# Camel-to-bell transition of the diffuse-layer capacitance

## Premises and conventions

- A planar electrode fills $x<0$ and has no field inside it. The electrolyte fills $x>0$. No charge crosses the interface and no ion adsorbs specifically.
- The solution contains fully dissociated ions of charge $+ze$ and $-ze$, with $e>0$ and $z>0$. Each species has the bulk number density $n$.
- Space is divided into cells of volume $a^3$. Each cell holds one cation, one anion or solvent.
- Ions are distributed at random over the cells of a thin slab, and they interact through the mean potential $\phi(x)$ alone.
- The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, and the ionic charge density may start at $x=0$.
- Potentials are measured from the bulk: $\phi\to0$ and $\phi'\to0$ as $x\to\infty$. The potential at $x=0$ is $\phi_0$.

Define

$$\nu=2a^3n,\qquad u=\frac{ze\phi}{k_BT},\qquad \kappa^2=\frac{2z^2e^2n}{\varepsilon k_BT}.$$

Here $\nu$ is the fraction of bulk cells that hold an ion, with $0<\nu<1$. The electrode charge per area is $\sigma$, and the differential capacitance per area is $C=d\sigma/d\phi_0$.

## Step 1: ion densities

Let $c_\pm=a^3n_\pm$ be the local occupied fractions. A slab of $M$ cells has

$$W=\frac{M!}{(Mc_+)!\,(Mc_-)!\,[M(1-c_+-c_-)]!}$$

arrangements. Stirling's formula for large occupation numbers gives the entropic free energy per cell:

$$\frac{f}{k_BT}=c_+\ln c_++c_-\ln c_-+(1-c_+-c_-)\ln(1-c_+-c_-).$$

Adding an ion removes the solvent from one cell. The corresponding exchange chemical potential, with the electrostatic energy included, is

$$\mu_\pm=\pm ze\phi+k_BT\ln\frac{c_\pm}{1-c_+-c_-}.$$

In equilibrium $\mu_\pm$ is independent of $x$. In the bulk $c_\pm=\nu/2$, hence

$$\frac{c_\pm}{1-c_+-c_-}=\frac{\nu}{2(1-\nu)}\,e^{\mp u}.$$

Add the two equations and write $s=c_++c_-$:

$$\frac{s}{1-s}=\frac{\nu\cosh u}{1-\nu}
\quad\Rightarrow\quad
1-s=\frac{1-\nu}{D},$$

$$D(u)=1+\nu(\cosh u-1).$$

Inserting $1-s$ gives

$$c_\pm=\frac{\nu}{2}\,\frac{e^{\mp u}}{D}.$$

The charge density is therefore

$$\rho=ze(n_+-n_-)=-2zen\,\frac{\sinh u}{D}.$$

## Step 2: first integral and electrode charge

Poisson's equation $\varepsilon\phi''=-\rho$ becomes

$$u''=\kappa^2\frac{\sinh u}{D}.$$

Multiply by $u'$. Since $dD/du=\nu\sinh u$, the right side is the derivative of $(\kappa^2/\nu)\ln D$. In the bulk $u'=0$ and $D=1$, so the integration constant vanishes:

$$u'^2=\kappa^2g(u),\qquad g(u)=\frac{2}{\nu}\ln D(u).$$

The sign of $u'$ follows from

$$(u^2)''=2u'^2+2\kappa^2\frac{u\sinh u}{D}\ge0.$$

Thus $u^2$ is convex, and it tends to zero at infinity. It cannot increase with $x$, so $u'$ has the sign opposite to $u$.

Gauss's law gives $\sigma=-\varepsilon\phi'(0)$. With $u_0=ze\phi_0/k_BT$,

$$\sigma=\operatorname{sgn}(u_0)\,\frac{\varepsilon\kappa k_BT}{ze}\sqrt{g(u_0)}.$$

## Step 3: capacitance

From $g'(u)=2\sinh u/D$ and $d\phi_0=(k_BT/ze)\,du_0$,

$$\boxed{C=C_0\,\frac{\sinh|u_0|}{D(u_0)\sqrt{g(u_0)}},\qquad C_0=\varepsilon\kappa.}$$

The value at $u_0=0$ is understood as the limit. The function is even in $u_0$.

For $\nu\to0$ at fixed $u_0$ and $\kappa$, $D\to1$ and $g\to2(\cosh u_0-1)=4\sinh^2(u_0/2)$. Hence

$$C\to C_0\cosh(u_0/2).$$

This is the Gouy–Chapman result, which grows as $e^{|u_0|/2}$ at large potential.

## Step 4: curvature at zero charge

Put $w=\cosh u-1=u^2/2+u^4/24+O(u^6)$. Expanding the logarithm gives

$$g=2w-\nu w^2+O(w^3)
=u^2\left[1+\frac{1-3\nu}{12}u^2+O(u^4)\right].$$

For $u>0$,

$$\sqrt g=u+\frac{1-3\nu}{24}u^3+O(u^5).$$

Since $C/C_0=d\sqrt g/du$ at $u=u_0$,

$$\boxed{\frac{C}{C_0}=1+\frac{1-3\nu}{8}u_0^2+O(u_0^4).}$$

Zero charge is a minimum for $\nu<1/3$ and a maximum for $\nu>1/3$. At $\nu=1/3$ the quadratic term vanishes, so this order does not decide between a minimum and a maximum; Step 5 does.

## Step 5: shape of the whole curve

By symmetry take $u>0$. Logarithmic differentiation of $C$ gives

$$\frac{d\ln C}{du}=\coth u-\frac{\nu\sinh u}{D}-\frac{\nu\sinh u}{2D\ln D}.$$

Use $\sinh^2u=w(w+2)$ and $D=1+\nu w$. The first two terms combine to

$$\frac{D\cosh u-\nu\sinh^2u}{D\sinh u}
=\frac{1+(1-\nu)w}{D\sinh u}.$$

Therefore

$$\frac{d\ln C}{du}=\frac{1+(1-\nu)w}{2D\ln D\,\sinh u}\,H(w),$$

$$H(w)=2\ln(1+\nu w)-\frac{\nu w(w+2)}{1+(1-\nu)w}.$$

The prefactor is positive, so $H$ fixes the sign of the slope. Its derivative is

$$H'(w)=\frac{\nu w\,P(w)}{(1+\nu w)[1+(1-\nu)w]^2},$$

$$P(w)=2(1-3\nu)+(1-5\nu+2\nu^2)w-\nu(1-\nu)w^2.$$

**Case $\nu<1/3$.** Here $P(0)>0$ and the coefficient of $w^2$ is negative. The product of the two roots of $P$ is negative, so $P$ has one positive root. Thus $H$ rises from $H(0)=0$ and then falls. It tends to $-\infty$, because its negative term grows linearly and its positive term logarithmically. So $H$ has one positive zero $w_m$. The capacitance rises from zero charge to one hump at $\cosh u_m=1+w_m$ and then falls. With the mirror hump at $-u_m$ this is the camel shape.

**Case $1/3\le\nu<1$.** Here $P(0)\le0$. Since $\nu^2<\nu$,

$$1-5\nu+2\nu^2<1-3\nu\le0.$$

Thus $P(w)<0$ for every $w>0$. It follows that $H(w)<0$, and $C$ falls throughout $u>0$. This is the bell shape, and it includes the transition value $\nu=1/3$.

Step 5 is illustrated by plotting $C/C_0$ against $u_0$ at four fixed values of the bulk ion fraction, $\nu=1/20$, $1/10$, $1/3$ and $2/3$. The two smaller values give camels, and the humps are lower and closer to zero charge at $\nu=1/10$ than at $\nu=1/20$. At $\nu=1/3$ and $2/3$ only a single maximum at zero charge remains.

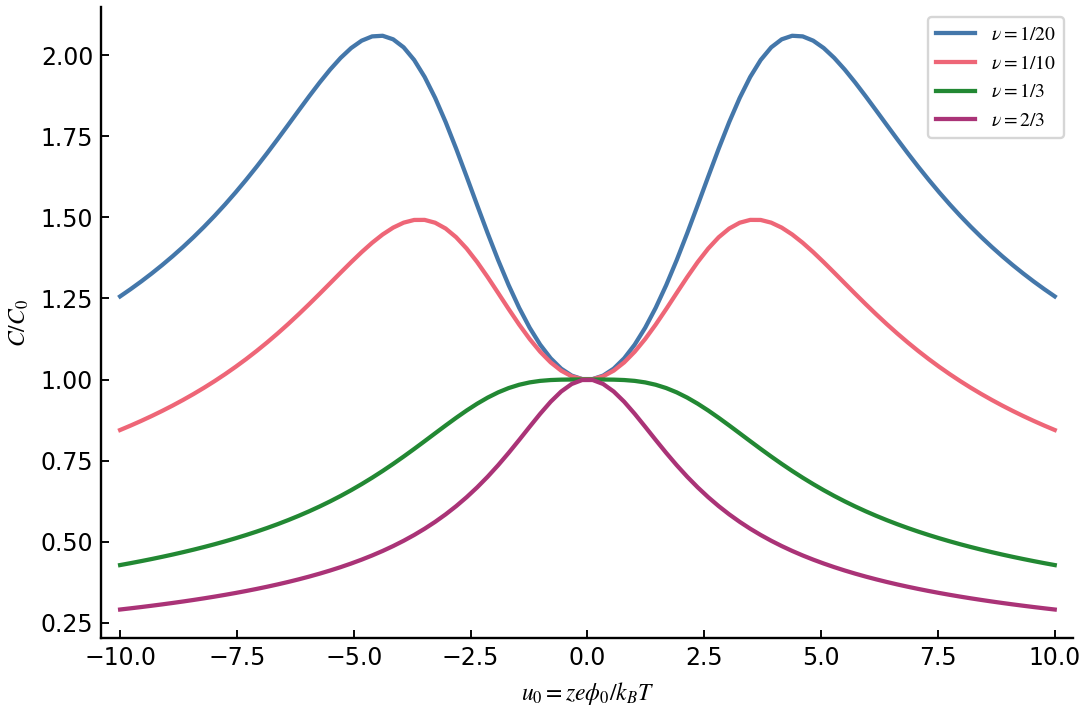

At fixed $a$, the transition lies at the bulk density of each species

$$n_c=\frac{1}{6a^3}.$$

## Step 6: large potential

For $|u_0|\to\infty$,

$$D=\frac{\nu}{2}e^{|u_0|}\left[1+O(e^{-|u_0|})\right],
\qquad \frac{\sinh|u_0|}{D}\to\frac1\nu.$$

Up to exponentially small relative corrections,

$$C\simeq\frac{C_0}{\sqrt{2\nu\,[\,|u_0|+\ln(\nu/2)\,]}}.$$

The logarithm is constant, so the leading law is

$$\boxed{C\sim\frac{C_0}{\sqrt{2\nu|u_0|}}
=\sqrt{\frac{\varepsilon ze}{2a^3|\phi_0|}}.}$$

The second form follows by inserting $C_0=\varepsilon\kappa$, $\nu$ and $u_0$. The bulk density and the temperature cancel.

The law also follows from a saturated layer. By Step 1 the counterion fraction tends to one at large $|u|$, so the magnitude of the charge density tends to $ze/a^3$. A layer of thickness $\ell$ with this density has

$$|\sigma|=\frac{ze\ell}{a^3},\qquad |\phi_0|=\frac{ze\ell^2}{2\varepsilon a^3}.$$

Hence $C=d|\sigma|/d|\phi_0|=\varepsilon/\ell$. Eliminating $\ell$ reproduces the boxed law: the layer thickens as $|\phi_0|^{1/2}$, and the capacitance falls as $|\phi_0|^{-1/2}$.

## Numerical illustration: KPF₆ in water at a silver electrode

Take KPF₆ at 10 mol/m³ and 298 K, with $z=1$. The silver electrode is represented by the planar conductor of the premises. The solution is a model with an assumed relative permittivity $\varepsilon_r=$ 80 and an assumed cell edge $a=$ 0.7 nm for both ions. The capacitances below belong to this model.

The density is $n=N_Ac$, where $c$ is the salt concentration. This gives

$$\nu=2a^3N_Ac=0.00413.$$

This is below $1/3$, so the curve is a camel. The screening length is $1/\kappa=$ 3.07 nm, and the capacitance at zero charge is $C_0=$ 0.231 F/m².

The positive zero of $H$ gives $u_m=$ 7.09. The humps therefore lie at

$$\phi_0=\pm\frac{k_BT}{e}u_m=\pm\,182\ \text{mV}.$$

The boxed capacitance of Step 3 and its Gouy–Chapman limit give:

| $\phi_0$ (V) | $C$, finite ion size (F/m²) | $C$, Gouy–Chapman (F/m²) |
|---|---|---|
| 0 | 0.231 | 0.231 |
| 0.182 | 1.62 | 4.00 |
| 0.5 | 0.696 | 1950 |

Between the last two rows the finite-size capacitance falls while the Gouy–Chapman value rises. At 0.5 V the leading square-root law gives 0.575 F/m². Retaining the constant $\ln(\nu/2)$ gives 0.696 F/m².

With the same $a$, the transition to a bell requires the salt concentration

$$c_c=\frac{1}{6a^3N_A}=807\ \text{mol/m}^3,$$

which is 80.7 times the concentration chosen here.